# Where the small component matters in the n = 2 states at Z = 11

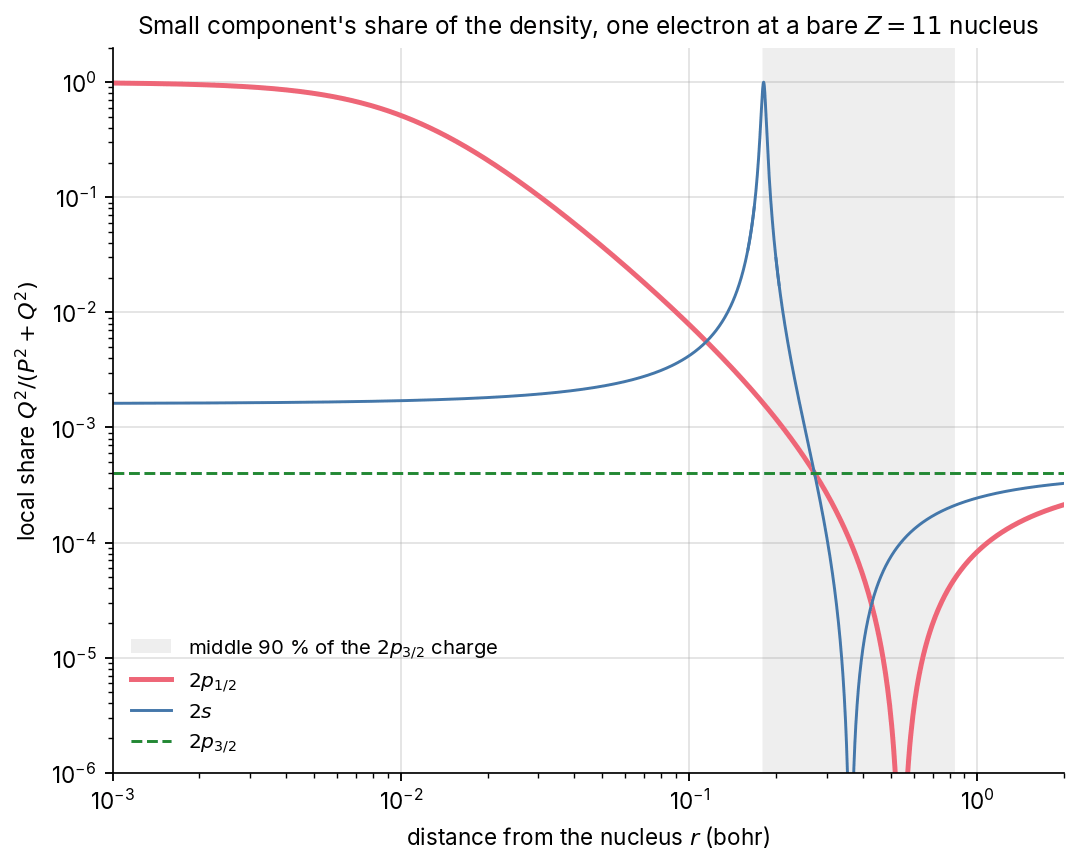

**Figure 1.** Local share of the small radial component $Q$ in the density $P^2+Q^2$, where $P$ is the large component. Solutions of the Dirac equation for one electron at a bare point nucleus, $Z=11$; both axes logarithmic. Grey: middle 90 % of the $2p_{3/2}$ charge.

The small component dominates only where little charge resides. In $2p_{1/2}$ it has the angular form of an s wave, while the large component is p-like and suppressed near the nucleus. The salmon curve therefore climbs towards one on the left. From the radius where it passes one half, the distance must grow more than tenfold to reach the grey band. The blue $2s$ peak has another origin: $P$ changes sign there, leaving only a small $Q^2$.

Over the whole state, the small component's weight is $|E|/2c^2$ for a point nucleus, with $E$ the energy without rest energy and $c=137$ in atomic units. Using $|E|\approx Z^2/8=15.1$ hartree gives $4.0\times10^{-4}$ for all three states. Only one curve keeps this value at every radius; the other two reach the same average through large local excursions.